# Why does my thin-film absorptance peak at one half in vacuum but exceed one in a dielectric?

## Question

I am modelling the absorber of a superconducting single-photon detector: an unpatterned MoSi film on a membrane whose thickness I neglect, with vacuum on both sides and light at normal incidence. I treat the film as a resistive sheet and write $y=Z_0/R_s$, where $Z_0$ is the impedance of free space and $R_s$ the sheet resistance.

To reuse the result for a film on a silicon chip, I kept the refractive indices general: $n_1$ on the incident side and $n_2$ behind the film. Dividing the Joule heat by the incident intensity gave me

$$\tilde A=\frac{4n_1^2\,y}{(n_1+n_2+y)^2}\qquad\text{(wrong)}.$$

For $n_1=n_2=1$ this peaks at $1/2$. It must be wrong all the same, because for large $n_1$ it can exceed one. Which step fails, what is the true limit for a single pass, and do I have to redo my numbers for the free-standing film?

## Answer

Your formula is too large by the factor $n_1$, because your incident intensity lacks the index of the medium in which the light arrives. In vacuum that factor is 1, so your free-standing numbers stand, including the limit of one half. Every absorptance for light arriving through a dielectric has to be divided by $n_1$.

### Premises and conventions

The film is a uniform sheet of zero thickness in the plane $z=0$. Medium 1 fills $z<0$ and medium 2 fills $z>0$. Both are linear, isotropic, non-magnetic and lossless, with real positive indices. One plane wave of amplitude $E_0$ arrives from medium 1 at normal incidence. No wave returns from the depth of medium 2, which is what "single pass" means here.

Fields are complex peak amplitudes with time factor $e^{-i\omega t}$. The electric field points along $\hat{\mathbf x}$ and the magnetic field along $\hat{\mathbf z}\times\hat{\mathbf x}$. A wave travelling towards $\pm z$ in a medium of index $n$ then has $H=\pm nE/Z_0$, with $Z_0=\mu_0c$ = 377 Ω.

The sheet responds linearly and carries the current per unit width $K=E(0)/R_s$. Here $R_s$ is the sheet resistance **at the frequency of the light**, taken as real and positive unless stated otherwise.

For numbers I use a model sheet with an assumed $R_s$ = 500 Ω, so that $y$ = 0.753. The comparisons use a model substrate of assumed index 3.5 and a model cladding of assumed index 1.5. The resulting numbers belong to this model and are not material data for MoSi or silicon.

### The attempt (wrong)

This derivation contains one false line and ends in your formula. A tilde marks each quantity that the fault affects.

Write the reflected and transmitted amplitudes as $rE_0$ and $tE_0$. The tangential electric field is continuous at the sheet, and the tangential magnetic field drops across it by $K$. After multiplying the magnetic condition by $Z_0/E_0$, the two conditions read

$$1+r=t,\qquad n_1(1-r)-n_2t=y\,t. \tag{1}$$

Substituting $r=t-1$ into the second gives $2n_1=(n_1+n_2+y)\,t$. With the abbreviation $D=n_1+n_2+y$,

$$t=\frac{2n_1}{D},\qquad r=\frac{n_1-n_2-y}{D}. \tag{2}$$

The field in the sheet is $tE_0$, so the mean Joule heat per unit area is

$$P=\tfrac12\operatorname{Re}\big[K\,E(0)^*\big]=\frac{y\,t^2|E_0|^2}{2Z_0}. \tag{3}$$

Take the incident intensity to be

$$\tilde S_{\rm in}=\frac{|E_0|^2}{2Z_0}\qquad\text{(wrong)}. \tag{4}$$

The absorptance follows by division:

$$\tilde A=\frac{P}{\tilde S_{\rm in}}=y\,t^2=\frac{4n_1^2\,y}{D^2}\qquad\text{(wrong)}. \tag{5}$$

The derivative of $y/D^2$ with respect to $y$ is $(n_1+n_2-y)/D^3$, which changes from positive to negative at $y=n_1+n_2$. The peak is therefore

$$\tilde A_{\max}=\frac{n_1^2}{n_1+n_2}\qquad\text{(wrong)}. \tag{6}$$

For a sheet with the same index $n$ on both sides, this gives $n/2$. The attempt thus concludes, falsely, that surrounding the film with a dielectric lifts the limit above one half, and that $n=2$ permits complete absorption in one pass.

### The symptom

**The sheet dissipates more power than it receives.** Let the light arrive through the model substrate, with vacuum behind the film. Equation (5) gives $\tilde A$ = 1.34 for the model sheet, and (6) gives a peak of 2.72. In general the peak exceeds one when $n_1^2>n_1+n_2$. For $n_2=1$ this means $n_1>(1+\sqrt5)/2$, which is 1.62.

A sharper test exposes the fault for every $n_1>1$. The incident and reflected waves travel in the same medium, so whatever factor converts a squared amplitude into an intensity cancels from their ratio. The reflectance is therefore $r^2$, whether or not (4) is right. By (2), the fraction that is not reflected is

$$1-r^2=\frac{4n_1(n_2+y)}{D^2}.$$

The absorbed power is part of this fraction, so absorptance divided by $1-r^2$ cannot exceed one. The attempt gives

$$\frac{\tilde A}{1-r^2}=\frac{n_1y}{n_2+y}, \tag{7}$$

which exceeds one as soon as $(n_1-1)\,y>n_2$.

The limit of large $y$ identifies the stray factor. The transmitted power is proportional to $t^2$ and falls as $1/y^2$, whereas $1-r^2$ falls as $1/y$. In this limit the sheet must take all the unreflected power, and the ratio must tend to 1. The right side of (7) tends to $n_1$ instead. A factor that contains neither $n_2$ nor $y$ points to the incident side.

Three other checks let the fault through. The wrong absorptance vanishes for an absent sheet ($y\to0$), it vanishes for a perfect mirror ($y\to\infty$), and it respects the bound on (7) for every $y$ when $n_1=1$.

### The faulty line

The false line is (4). Intensity is the time-averaged Poynting flux, and for a travelling wave with $H=nE/Z_0$ it is

$$S=\tfrac12\operatorname{Re}(EH^*)=\frac{n\,|E|^2}{2Z_0}. \tag{8}$$

Equation (4) is the case $n=1$ of this expression. The attempt used $H=n_1E_0/Z_0$ for the incident wave in the boundary condition (1), and then $H=E_0/Z_0$ for the same wave in the flux.

The energy density confirms the factor. In a medium without dispersion, the electric and magnetic parts add up to a mean density $\tfrac12\varepsilon_0n^2|E|^2$, which moves at the speed $c/n$. Since $\varepsilon_0c=1/Z_0$, their product is again (8).

Equations (1) to (3) need no change. In particular, the Joule heat (3) takes no further index, because it is fixed by the field at the sheet and by $R_s$.

### The mended derivation

Dividing (3) by the true incident flux $S_{\rm in}=n_1|E_0|^2/(2Z_0)$ gives

$$\boxed{A=\frac{y\,t^2}{n_1}=\frac{4n_1y}{(n_1+n_2+y)^2}} \tag{9}$$

Applying (8) to the two outgoing waves gives the reflectance and transmittance:

$$R=r^2=\frac{(n_1-n_2-y)^2}{D^2},\qquad T=\frac{n_2}{n_1}\,t^2=\frac{4n_1n_2}{D^2}. \tag{10}$$

The numerators of $R$, $T$ and $A$ add up to $(n_1-n_2-y)^2+4n_1(n_2+y)=D^2$, so $R+T+A=1$. Since $A$ came from the Joule heat and $R$ and $T$ from the wave fluxes, this balance is an independent check. The ratio in (7) becomes $y/(n_2+y)$, which stays below one and tends to one as required.

To find the limit, use $D^2-4(n_1+n_2)\,y=(n_1+n_2-y)^2$ to rewrite (9) as

$$A=\frac{n_1}{n_1+n_2}\left[1-\left(\frac{n_1+n_2-y}{n_1+n_2+y}\right)^2\right]. \tag{11}$$

The bracket is at most one and reaches one where the square vanishes. Hence

$$\boxed{A_{\max}=\frac{n_1}{n_1+n_2}\quad\text{at}\quad y=n_1+n_2} \tag{12}$$

The best sheet resistance is $Z_0/(n_1+n_2)$. The attempt found the same optimum because its error is a factor independent of $y$.

For equal media the limit is $1/2$, whatever their common index. A free-standing sheet in vacuum reaches it at $R_s=Z_0/2$ = 188 Ω, where $r=-1/2$, $t=1/2$ and $R=T=1/4$.

The one half can also be read from the continuity of the electric field. With equal media and $t=1+r$, energy conservation gives

$$A=1-|r|^2-|1+r|^2=\tfrac12-2\left|r+\tfrac12\right|^2\le\tfrac12 .$$

The sheet current radiates the same amplitude $rE_0$ forwards and backwards. Cancelling part of the transmitted wave therefore costs a reflected wave, and the sum of the two outgoing powers is smallest at $r=-1/2$.

A reactive part of the sheet conductance cannot raise the limit. For $y=y'+iy''$ with $y'>0$, equations (1) and (2) keep their form, and $y\,t^2$ in (3) becomes $y'|t|^2$. Then

$$A=\frac{4n_1y'}{(n_1+n_2+y')^2+y''^2},$$

which is largest at $y''=0$, where it reduces to (9).

### The size of the error

Comparing (5) with (9) gives

$$\tilde A=n_1A,\qquad \frac{\tilde A-A}{A}=n_1-1. \tag{13}$$

**For your free-standing film in vacuum the error is zero.** With $n_1=n_2=1$, both formulas reduce to $4y/(2+y)^2$. The model sheet absorbs $A$ = 0.398, reflects $R$ = 0.075 and transmits $T$ = 0.528. It stays below one half because its $y$ is smaller than the optimum value 2.

**The membrane does not bring the error in.** Put a lossless membrane of index $n_m\ge1$ and thickness $d$ behind the film, with vacuum beyond it. Its phase thickness is $\delta=2\pi n_md/\lambda$, where $\lambda$ is the vacuum wavelength. At its back face $Z_0H=E=E_b$. Carrying the forward and backward waves from there to the film gives $E=E_b(\cos\delta-i\sin\delta/n_m)$ and $Z_0H=E_b(\cos\delta-in_m\sin\delta)$. In (1), $n_2$ is therefore replaced by the ratio $Y=Z_0H/E$, and $tE_0$ remains the field at the sheet:

$$Y=\frac{\cos\delta-in_m\sin\delta}{\cos\delta-(i/n_m)\sin\delta},\qquad A=\frac{4y}{|1+Y+y|^2}. \tag{14}$$

The light still arrives through vacuum, so (4) and (8) agree at any $d$. As $d\to0$, $Y\to1$ and the membrane drops out. For an assumed $n_m$ = 2, an assumed $d$ = 10 nm and an assumed $\lambda$ = 1550 nm, equation (14) gives $A$ = 0.395. This is lower than the value without a membrane by 0.55 % of that value.

**The error appears when the light arrives through a dielectric.** The table applies both formulas to the same model sheet. Each absorptance refers to the flux inside medium 1.

| Arrangement | $n_1$ | $n_2$ | $\tilde A$ (wrong) | $A$ | $\tilde A_{\max}$ (wrong) | $A_{\max}$ | Relative error |
|---|---|---|---|---|---|---|---|
| Free-standing in vacuum | 1 | 1 | 0.398 | 0.398 | 1/2 | 1/2 | 0 |
| On the substrate, lit from vacuum | 1 | 3.5 | 0.109 | 0.109 | 0.222 | 0.222 | 0 |
| Embedded in the cladding | 1.5 | 1.5 | 0.481 | 0.321 | 0.750 | 1/2 | 50 % |
| Lit through the substrate | 3.5 | 1 | 1.338 | 0.382 | 2.722 | 0.778 | 250 % |

In the third row the wrong value lies below one and below $1-r^2$, so it passes both bounds, yet it reverses the trend. It predicts that embedding the free-standing sheet raises the absorptance from 0.398 to 0.481. The absorptance actually falls to 0.321, because the limit stays at one half while the optimum $y=n_1+n_2$ moves further from the sheet's value.

In the last row the true limit does exceed one half, as (12) requires for $n_1>n_2$. Reaching it takes $R_s$ = 83.7 Ω. At its assumed 500 Ω, the model sheet lit through the substrate absorbs 0.382, less than the 0.398 that it absorbs when free-standing.

The absorptance $A$ from (9) is plotted against $y$ for a sheet in vacuum, in the cladding ($n_1=n_2$ = 1.5) and lit through the substrate ($n_1$ = 3.5, $n_2=1$), with the wrong $\tilde A$ from (5) added for the last case. The cladding only moves the peak of one half to larger $y$, whereas light arriving through the substrate raises it to 0.778. The wrong curve peaks at the same $y=n_1+n_2$ as its true counterpart but is too high by the factor $n_1$ throughout, which carries it far above the line of complete absorption.

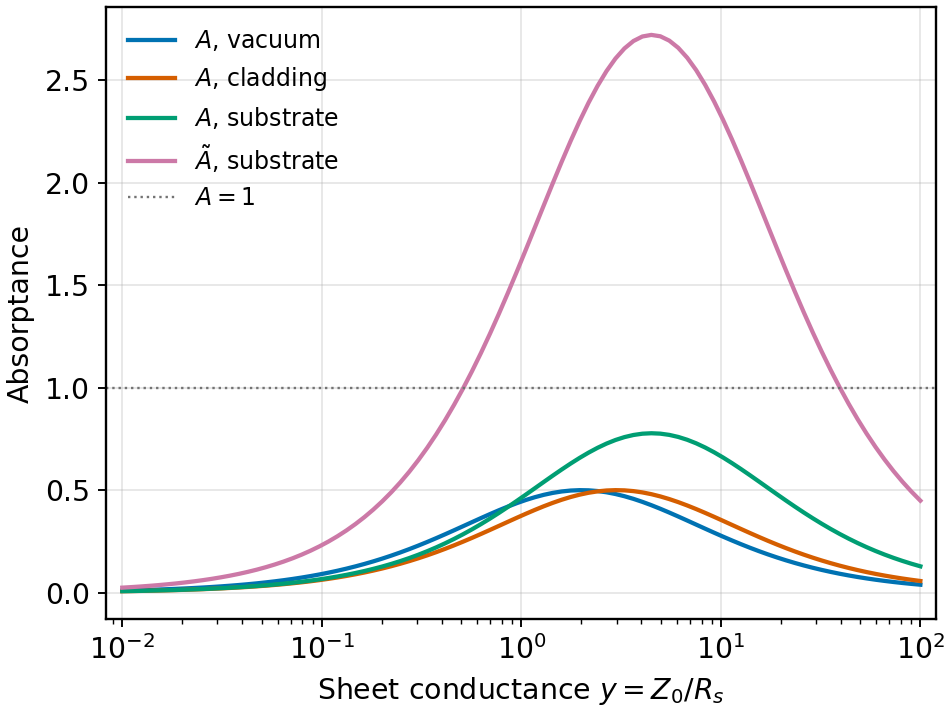

